Modulation broadening of a Lorentzian conduction-electron line: the two-level case

Question for today: what do I record, and which modulation gives the largest signal, when the field modulation is comparable with the width of a conduction-electron EPR line? I use the smallest model that gives a Lorentzian, one spin 1/2 with two levels, as a model for a thin doped semiconductor layer.

Premises and conventions

The microwave field is uniform through the layer, all electrons share one g and one T₂, and their contributions add. The drive is weak enough that I hold the population difference at its thermal value. The modulation is slow enough that the coherence sits at its steady state for each instantaneous field (the limit ω_mod T₂ → 0).

B₀ is the resonance field, Γ the half width at half maximum of the absorption, and θ = ω_mod t. The field is B + B_m cos θ, so the peak-to-peak modulation is M = 2B_m. With x = (B − B₀)/Γ and β = B_m/Γ > 0, the signal a₁ is the coefficient of cos θ in the Fourier series of the absorption:

a₁(x) = (1/π) ∫₀^{2π} f(x + β cos θ) cos θ dθ.

Step 1. Two levels give the Lorentzian

In the rotating frame, with a the upper state,

H/ħ = ½(Δσ_z + ω₁σ_x), Δ = gμ_B B/ħ − ω.

With p = ρ_aa − ρ_bb, the commutator and the decay of the coherence give

dρ_ab/dt = −(iΔ + 1/T₂)ρ_ab + iω₁p/2.

The steady state is ρ_ab = (iω₁pT₂/2)/(1 + iΔT₂). The drive changes the upper population at the rate −ω₁ Im ρ_ab. Since p < 0 in thermal equilibrium, the net upward rate is

(ω₁²T₂|p|/2) · 1/(1 + x²), x = ΔT₂, Γ = ħ/(gμ_B T₂).

I drop the prefactor and keep f(x) = 1/(1 + x²), of height 1.

Step 2. First harmonic in closed form

Put z = x − i. Then f(x) = Im(1/z), and the modulated line is Im[1/(z + β cos θ)]. Because

β cos θ/(z + β cos θ) = 1 − z/(z + β cos θ),

I need one integral. With t = e^{iθ} it becomes

∫₀^{2π} dθ/(z + β cos θ) = (2/i) ∮ dt/(βt² + 2zt + β).

The poles are t± = (−z ± s)/β, where s = √(z − β) √(z + β) with principal roots. Their product is 1. For large |z|, s → z and t₊ lies inside the unit circle. It stays inside for all z = x − iy with y > 0, because z + β cos θ then has a nonzero imaginary part and no pole can cross the circle. The residue of the integrand at t₊ is 1/(2s), so the integral is 2π/s and

a₁ = (2/β) Im[1 − z/s], s² = z² − β².

For β → 0 this becomes −β Im(1/z²) = β f′(x), the usual derivative line.

Step 3. Where the extrema sit

Differentiating gives da₁/dx = 2β Im(s⁻³). An extremum therefore needs s³ real. The argument of s lies between −π and 0, which leaves −π/3 and −2π/3. For x > 0 the imaginary part of s² is −2x < 0, which selects −π/3. Then s² has argument −2π/3, and its real part is its imaginary part divided by √3:

x² − 1 − β² = −2x/√3.

The one positive root is

x_m = √(β² + 4/3) − 1/√3.

Since a₁ is odd in x and vanishes at x = 0 and at infinity, the extrema are at ±x_m. The intrinsic derivative line has its extrema at ±1/√3, so its peak-to-peak width is W₀ = 2Γ/√3. The observed width W = 2Γx_m obeys

w = W/W₀ = √(3β² + 4) − 1,
W = √(M² + 4W₀²) − W₀.

Step 4. Where the signal is largest

At x_m, |s|² = 4x_m/√3 = 4w/3, and 3β² = (w − 1)(w + 3). Inserting both in a₁ gives the height of either extremum:

h = |a₁(x_m)| = (3/2) √[(w − 1)/(w(w + 3))].

The derivative of the fraction under the root is (3 − w)(w + 1)/[w²(w + 3)²]. It is positive for w < 3 and negative for w > 3. Since w grows steadily with β, the signal has a single maximum, at w = 3:

β = 2, M = 2√3 W₀, W = 3W₀, h = 1/2.

The peak-to-peak signal there is 2h = 1, equal to the height of the unmodulated absorption line.

Step 5. Numbers for the two-level model against the general formula

For the "average" column I take the rate from step 1, average it over θ numerically with weight cos θ, and locate the extremum by root finding. The "formula" column is √(3β² + 4) − 1.

β | M/W₀ | W/W₀, average | W/W₀, formula | h
1/2 | 0.8660 | 1.1794 | 1.1794 | 0.2862
1 | 1.732 | 1.6458 | 1.6458 | 0.4359
2 | 3.464 | 3.0000 | 3.0000 | 0.5000
4 | 6.928 | 6.2111 | 6.2111 | 0.4527

The two width columns agree within the numerical tolerance of one part in a million. The general statement concerns any line A/(1 + ((B − B₀)/Γ)²). A multiplies the signal and Γ sets the field unit, so the two-level result carries over to every such line under the same modulation premise.

For field units I assume g = 2 and T₂ = 50 ns. The model line then has

Γ = 0.114 mT,
W₀ = 0.131 mT.

The largest signal needs a peak-to-peak modulation M = 0.455 mT, and the recorded width is then W = 0.394 mT.

Step 6. Reading the width backwards

Suppose I know M and W and want W₀. Squaring W + W₀ = √(M² + 4W₀²) gives

3W₀² − 2W W₀ + M² − W² = 0,
W₀ = [W ± √(4W² − 3M²)]/3.

So at fixed M the observed width cannot fall below √3M/2. It reaches this value at W₀ = M/(2√3), which is again β = 2. At the point of largest signal, W is therefore stationary against small changes of the intrinsic width.

For √3M/2 < W < M both roots are positive, and one reading leaves two candidates. The model line at β = 4 shows this. With M = 0.910 mT the observed width is W = 0.816 mT, which fits

W₀ = 0.131 mT, T₂ = 50 ns,

and equally

W₀ = 0.412 mT, T₂ = 15.9 ns.

The observed width first falls and then rises as the intrinsic width W₀ grows, so the curve crosses the level W = 0.816 mT twice. Plotted is W = √(M² + 4W₀²) − W₀ with the modulation held at M = 0.910 mT. The minimum, at W₀ = 0.263 mT, lies between the two candidates.

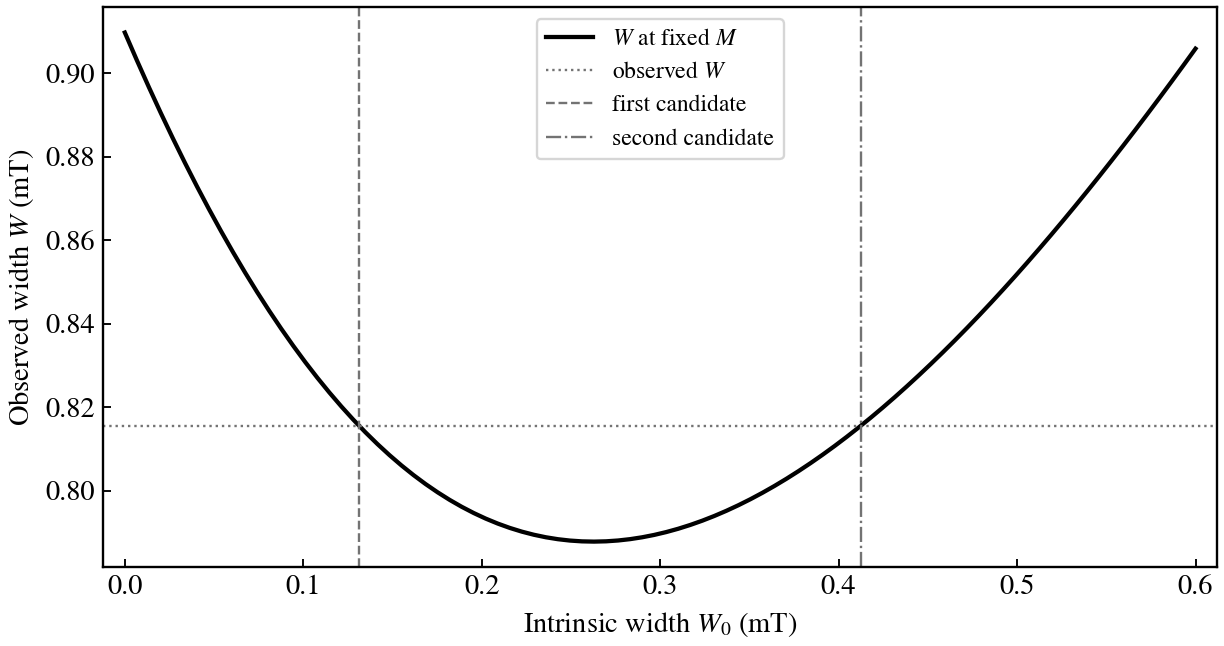

A second modulation separates them. The two candidates add up to 2W/3. If both also matched at another M, W would have to be the same there, but for a fixed W₀ the observed width grows strictly with M. Two readings of W at different known M therefore fix W₀, and with the assumed g they fix T₂.